# Silver budget for primary Ag₃Sn plates in an undercooled solder cap

## Problem

A cap of Sn–2.5Ag solder sits on a Cu pillar. When fully molten it is a hemisphere of radius $a$ = 20 µm, equal to the radius of the pillar, and its silver mass fraction is $C_0$ = 2.5 %. The cap is cooled steadily. Solid tin nucleates at a temperature $T_n$ that lies $\Delta T$ = 70 K below the tin liquidus temperature of the starting alloy. Any Ag₃Sn that forms from the liquid before tin nucleates is called **primary**.

Treat the solder as a model binary alloy with these premises:

- The pillar is an inert support. No copper enters the liquid, and no silver or tin leaves the cap.
- The pressure is constant, and the liquid is uniform in temperature and composition.
- The solids are pure tin and stoichiometric Ag₃Sn. Interface and strain energies are left out of the Gibbs energy.
- In the liquid, silver obeys Henry's law and tin obeys Raoult's law.
- The enthalpies and entropies of melting and dissolution, and the densities, are constants.

The following values are assumed, round parameters, so the numerical results belong to the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Melting temperature of tin | $T_m$ | 505 K |
| Enthalpy of melting of tin | $\Delta H_f$ | 7 kJ/mol |
| Silver mass fraction of the eutectic liquid | $C_E$ | 3.5 % |
| Enthalpy of dissolution per mole of Ag₃Sn | $\Delta H_d$ | 90 kJ/mol |
| Density of the starting liquid | $\rho_L$ | 7000 kg/m³ |
| Density of Ag₃Sn | $\rho_p$ | 10000 kg/m³ |
| Plate thickness | $h$ | 1 µm |

The atomic masses are $M_{\rm Ag}$ = 107.87 amu and $M_{\rm Sn}$ = 118.71 amu, and the gas constant is $R$ = 8.314 J/(mol K).

**(a)** Find $T_n$.

**(b)** Find the undercooling beyond which primary Ag₃Sn can form, and the silver content of liquid saturated with Ag₃Sn at $T_n$.

**(c)** Find the largest mass fraction of primary Ag₃Sn.

**(d)** Find the diameter of a single circular disc of thickness $h$ that contains all of it.

**(e)** Find the starting silver content that limits this diameter to 10 µm at the same $T_n$.

## Solution

At each prompt, write down your prediction before reading on.

### Step 1. Fix the composition scales

Let $C$ be the mass fraction of silver and $x$ its mole fraction. The chemical potentials will be written in $x$ and the mass balance in $C$. The two are related by

$$x=\frac{C/M_{\rm Ag}}{C/M_{\rm Ag}+(1-C)/M_{\rm Sn}},\qquad C=\frac{xM_{\rm Ag}}{xM_{\rm Ag}+(1-x)M_{\rm Sn}}.\tag{1}$$

The starting alloy has $x_0$ = 0.02744, and the eutectic liquid has $x_E$ = 0.03838.

> **Predict.** Three of every four atoms in Ag₃Sn are silver. Is its silver mass fraction above or below 3/4?

It is below, because the silver atom is the lighter of the two. Putting $x=3/4$ in Eq. (1) gives the silver content of a plate:

$$C_p=\frac{3M_{\rm Ag}}{3M_{\rm Ag}+M_{\rm Sn}}=73.16\ \%.$$

### Step 2. Locate the nucleation temperature

By Henry's and Raoult's laws, the chemical potentials in the liquid are

$$\mu_{\rm Ag}=\mu^\circ_{\rm Ag}+RT\ln x,\qquad \mu_{\rm Sn}=\mu^\circ_{\rm Sn}+RT\ln(1-x).\tag{2}$$

Here $\mu^\circ_{\rm Ag}$ refers to the Henry standard state and $\mu^\circ_{\rm Sn}$ to pure liquid tin.

> **Predict.** Does adding silver raise or lower the temperature at which solid tin is in equilibrium with the liquid?

It lowers that temperature, since silver reduces $\mu_{\rm Sn}$ in the liquid and leaves the pure solid unchanged. The entropy of melting is $\Delta H_f/T_m$, so the molar Gibbs energy of solid tin lies $\Delta H_f(1-T/T_m)$ below $\mu^\circ_{\rm Sn}$. Equating it to $\mu_{\rm Sn}$ gives

$$\Delta H_f\left(1-\frac{T}{T_m}\right)+RT\ln(1-x)=0.$$

Dividing by $T\,\Delta H_f$ gives the tin liquidus $T_{\rm Sn}(x)$:

$$\frac{1}{T_{\rm Sn}(x)}=\frac{1}{T_m}-\frac{R}{\Delta H_f}\ln(1-x).\tag{3}$$

For the starting alloy,

$$\frac{1}{T_{\rm Sn}(x_0)}=\frac{1}{505\ \text{K}}-\frac{8.314\ \text{J/(mol K)}}{7000\ \text{J/mol}}\,\ln(1-0.02744),$$

so $T_{\rm Sn}(x_0)$ = 496.7 K. The answer to (a) is

$$T_n=496.7\ \text{K}-70\ \text{K}=\mathbf{426.7}\ \textbf{K}.$$

The eutectic liquid is in equilibrium with both solids, so it also lies on the tin liquidus. Equation (3) gives the model's eutectic temperature, $T_E=T_{\rm Sn}(x_E)$ = 493.4 K.

### Step 3. Extend the Ag₃Sn liquidus below the eutectic

> **Predict.** The alloy holds less silver than the eutectic liquid. Does that rule out primary Ag₃Sn?

To decide, consider the reaction $3\,\text{Ag(liquid)}+\text{Sn(liquid)}\to\text{Ag}_3\text{Sn(solid)}$. Let $g_p$ be the Gibbs energy of one mole of the compound. The enthalpy and entropy of dissolution are defined by

$$3\mu^\circ_{\rm Ag}+\mu^\circ_{\rm Sn}-g_p=\Delta H_d-T\Delta S_d.$$

With Eq. (2), the change in Gibbs energy per mole of compound formed is

$$\Delta g=g_p-3\mu_{\rm Ag}-\mu_{\rm Sn}=-RT\ln\frac{Q(x)}{K(T)},\tag{4}$$

where

$$Q(x)=x^3(1-x),\qquad K(T)=\exp\left(\frac{\Delta S_d}{R}-\frac{\Delta H_d}{RT}\right).$$

By the second law, the compound can grow when $Q>K$ and can dissolve when $Q<K$. The condition $Q=K$ defines the Ag₃Sn liquidus $x_L(T)$, or $C_L(T)$ on the mass scale. The eutectic lies on this line, so $K(T_E)=Q(x_E)$, which eliminates $\Delta S_d$:

$$x_L^3(1-x_L)=K(T)=Q(x_E)\exp\left[-\frac{\Delta H_d}{R}\left(\frac1T-\frac1{T_E}\right)\right].\tag{5}$$

Equation (4) compares the liquid with Ag₃Sn and does not involve solid tin. Equation (5) therefore continues to hold below $T_E$ while tin has not nucleated. This continuation is the **extended liquidus**.

The derivative $dQ/dx=x^2(3-4x)$ is positive for $0<x<3/4$, and $K$ falls on cooling because $\Delta H_d>0$. Hence $x_L$ and $C_L$ fall as the temperature falls. They reach the starting composition at a saturation temperature $T_s$, found by putting $x_L=x_0$ in Eq. (5):

$$\frac1{T_s}=\frac1{T_E}+\frac{R}{\Delta H_d}\ln\frac{Q(x_E)}{Q(x_0)}.\tag{6}$$

With $Q(x_E)$ = 5.44 × 10⁻⁵ and $Q(x_0)$ = 2.01 × 10⁻⁵, this gives $T_s$ = 472.0 K. The threshold undercooling is

$$\Delta T_s=T_{\rm Sn}(x_0)-T_s=\mathbf{24.7}\ \textbf{K}.$$

The cap's undercooling of 70 K exceeds this threshold. Primary Ag₃Sn can thus form although $C_0<C_E$, and it can do so over the last 45.3 K of cooling before tin appears.

### Step 4. Find the saturated composition at $T_n$

At $T_n$ the exponent in Eq. (5) has the magnitude

$$\frac{90000\ \text{J/mol}}{8.314\ \text{J/(mol K)}}\left(\frac{1}{426.7\ \text{K}}-\frac{1}{493.4\ \text{K}}\right)=3.43,$$

a pure number, and $K(T_n)$ = 1.76 × 10⁻⁶.

> **Predict.** Between $T_E$ and $T_n$, $K$ falls by a factor of 30.9. Does the solubility of silver fall by the same factor?

It falls by much less, because $x_L$ enters Eq. (5) as a cube. Write that equation as $x_L=[K/(1-x_L)]^{1/3}$ and iterate. Starting with zero on the right gives 0.01208, and a second pass gives 0.01213. The converged root is $x_L$ = 0.01213, smaller than $x_E$ by a factor of 3.17. Equation (1) completes the answer to (b):

$$C_L(T_n)=\mathbf{1.103}\ \%.$$

### Step 5. Balance the silver

> **Predict.** Can all the silver in the cap go into primary plates? If not, what stops their growth?

Let the cap have mass $m$, of which a fraction $f$ is Ag₃Sn and the rest is liquid of composition $C$. Conservation of silver requires

$$C_0m=C_p\,fm+C\,(1-f)\,m.$$

Solving for $f$ and differentiating gives

$$f=\frac{C_0-C}{C_p-C},\qquad \frac{df}{dC}=-\frac{C_p-C_0}{(C_p-C)^2}<0.\tag{7}$$

The largest $f$ therefore belongs to the lowest silver content that the liquid can reach.

By Eq. (4), growth at temperature $T$ requires $C>C_L(T)$. Before tin nucleates, $T\ge T_n$, and so $C_L(T)\ge C_L(T_n)$. A liquid that starts above $C_L(T_n)$ thus cannot be drained below that value. Inserting it in Eq. (7) gives the silver budget:

$$\boxed{f_{\max}=\frac{C_0-C_L(T_n)}{C_p-C_L(T_n)}}\qquad\text{for } C_0>C_L(T_n).\tag{8}$$

If $C_0\le C_L(T_n)$, the liquid does not become supersaturated before tin nucleates, and $f_{\max}=0$. The bound in Eq. (8) is reached when the compound has nucleated and come to equilibrium with the liquid at $T_n$. Any supersaturation that remains means a larger $C$ and, by Eq. (7), a smaller $f$.

The answer to (c) is

$$f_{\max}=\frac{2.5\ \%-1.103\ \%}{73.16\ \%-1.103\ \%}=\mathbf{1.94}\ \%.$$

The share of the cap's silver held in the plates is then $f_{\max}C_p/C_0$ = 56.7 %. More than half of the silver can be bound in primary plates while all the rest of the cap is still liquid.

The silver content $C$ of the liquid is varied in the figure to trace the tin liquidus, Eq. (3), and the Ag₃Sn liquidus, Eq. (5), which cross at the eutectic, $C_E$ = 3.5 % and $T_E$ = 493.4 K. Cooling along the line $C_0$ = 2.5 %, the cap passes the tin liquidus without freezing and becomes supersaturated in Ag₃Sn below $T_s$ = 472.0 K. Growing plates can then drain the liquid at most to the extended liquidus, which reaches 1.10 % at $T_n$ = 426.7 K, so the gap between the two vertical lines is the numerator of Eq. (8).

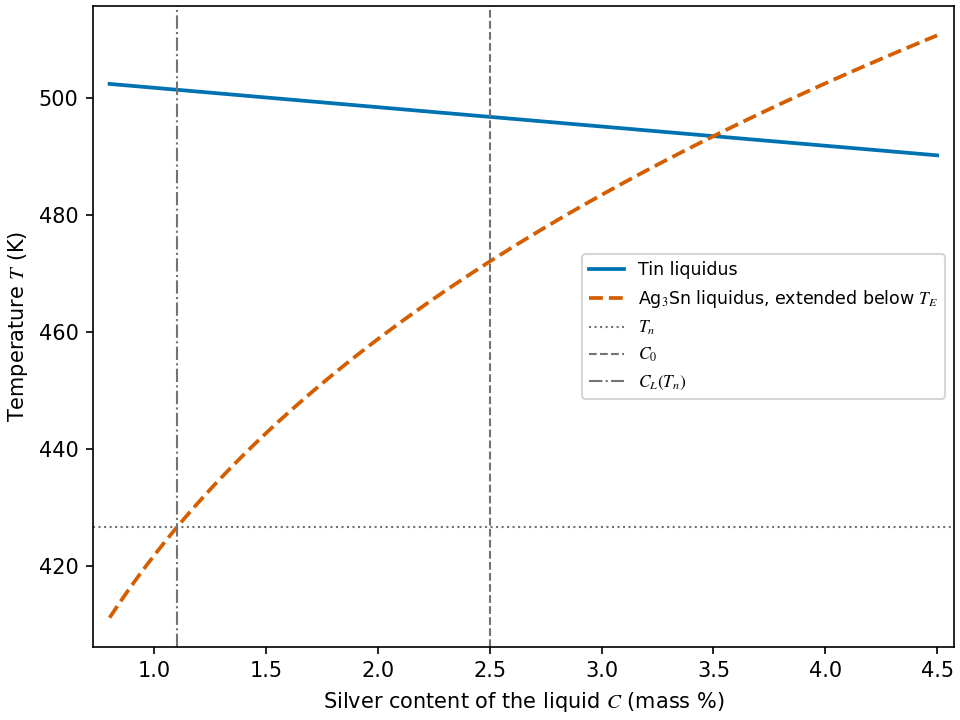

### Step 6. Turn the mass into a disc

> **Predict.** Is the plate volume simply $f_{\max}$ times the volume of the cap?

It is not, because $f_{\max}$ is a mass fraction and the two densities differ. The molten cap has volume $V=\tfrac23\pi a^3$ = 16755 µm³, which is 1.68 × 10⁻¹⁴ m³. The conversion runs through the masses:

- Mass of the cap: $m=\rho_LV$ = 7000 kg/m³ × 1.68 × 10⁻¹⁴ m³ = 1.17 × 10⁻¹⁰ kg.
- Mass of the plate: $m_p=f_{\max}m$ = 2.27 × 10⁻¹² kg.
- Volume of the plate: $V_p=m_p/\rho_p$ = 2.27 × 10⁻¹⁶ m³ = 227 µm³.

The plate occupies 1.36 % of the starting volume, less than its mass fraction because $\rho_p>\rho_L$.

A disc of diameter $D$ and thickness $h$ has volume $\pi D^2h/4$. Setting this equal to $V_p$ gives

$$\boxed{D=\sqrt{\frac{4V_p}{\pi h}}}\tag{9}$$

and the answer to (d) is

$$D=\sqrt{\frac{4\times 227\ \mu\text{m}^3}{\pi\times 1\ \mu\text{m}}}=\mathbf{17.0}\ \mu\text{m}.$$

This is 43 % of the pillar diameter. Lying flat and centred on the pillar, the disc has its upper rim at a distance $\sqrt{(D/2)^2+h^2}$ = 8.57 µm from the centre of the hemisphere. That distance is less than $a$, so the disc fits inside the cap.

**Check.** The plate holds $C_pm_p$ = 1.66 × 10⁻¹² kg of silver, and the liquid holds $C_L(T_n)(m-m_p)$ = 1.27 × 10⁻¹² kg. Their sum equals the starting amount, $C_0m$ = 2.93 × 10⁻¹² kg.

### Step 7. See what controls the diameter

> **Predict.** What happens to $D$ if the disc is half as thick? What if four equal discs share the silver?

Substituting $V_p=f_{\max}\rho_LV/\rho_p$ in Eq. (9), and dividing the volume among $N$ equal discs, gives

$$D=\sqrt{\frac{8f_{\max}\rho_La^3}{3N\rho_ph}}.\tag{10}$$

Halving the thickness multiplies $D$ by $\sqrt2$, giving 24.1 µm. Four discs of the original thickness each have half the diameter, 8.51 µm. The silver balance fixes the product $ND^2h$, so the number and thickness of the plates must be supplied separately.

Repeating Steps 4 to 6 for other undercoolings, with one disc of thickness 1 µm, gives:

| $\Delta T$ (K) | $T_n$ (K) | $C_L(T_n)$ (%) | $f_{\max}$ (%) | $D$ (µm) |
|---|---|---|---|---|
| 20 | 476.7 | 2.70 | 0 | no plate |
| 30 | 466.7 | 2.29 | 0.296 | 6.65 |
| 50 | 446.7 | 1.61 | 1.24 | 13.6 |
| 70 | 426.7 | 1.10 | 1.94 | 17.0 |
| 90 | 406.7 | 0.727 | 2.45 | 19.1 |

The first row lies below the threshold $\Delta T_s$. Beyond the threshold the budget grows with undercooling, but $C_L$ cannot be negative. Equation (8) therefore keeps $f_{\max}$ below $C_0/C_p$ = 3.42 %, and the diameter of this disc below 22.6 µm.

### Step 8. Work the budget backwards

> **Predict.** To limit the disc to $D^*$ = 10 µm at the same $T_n$, must the silver content be lowered all the way to $C_L(T_n)$?

It need not, because a disc of finite size allows a finite excess of silver. Keep $m$, $h$ and $T_n$ fixed. The permitted mass fraction follows from Eq. (9):

$$f^*=\frac{\pi D^{*2}h\,\rho_p}{4m}=0.670\ \%.$$

The extended liquidus, Eq. (5), does not depend on the starting composition, so $C_L(T_n)$ keeps its value. Solving Eq. (8) for the starting content gives the answer to (e):

$$C_0^*=C_L(T_n)+f^*\,[C_p-C_L(T_n)]=\mathbf{1.59}\ \%.$$

In this model, with tin nucleating at 426.7 K, a silver content of at most 1.59 % by mass keeps a disc of thickness 1 µm within a diameter of 10 µm. A content of at most 1.10 % allows no primary Ag₃Sn at all.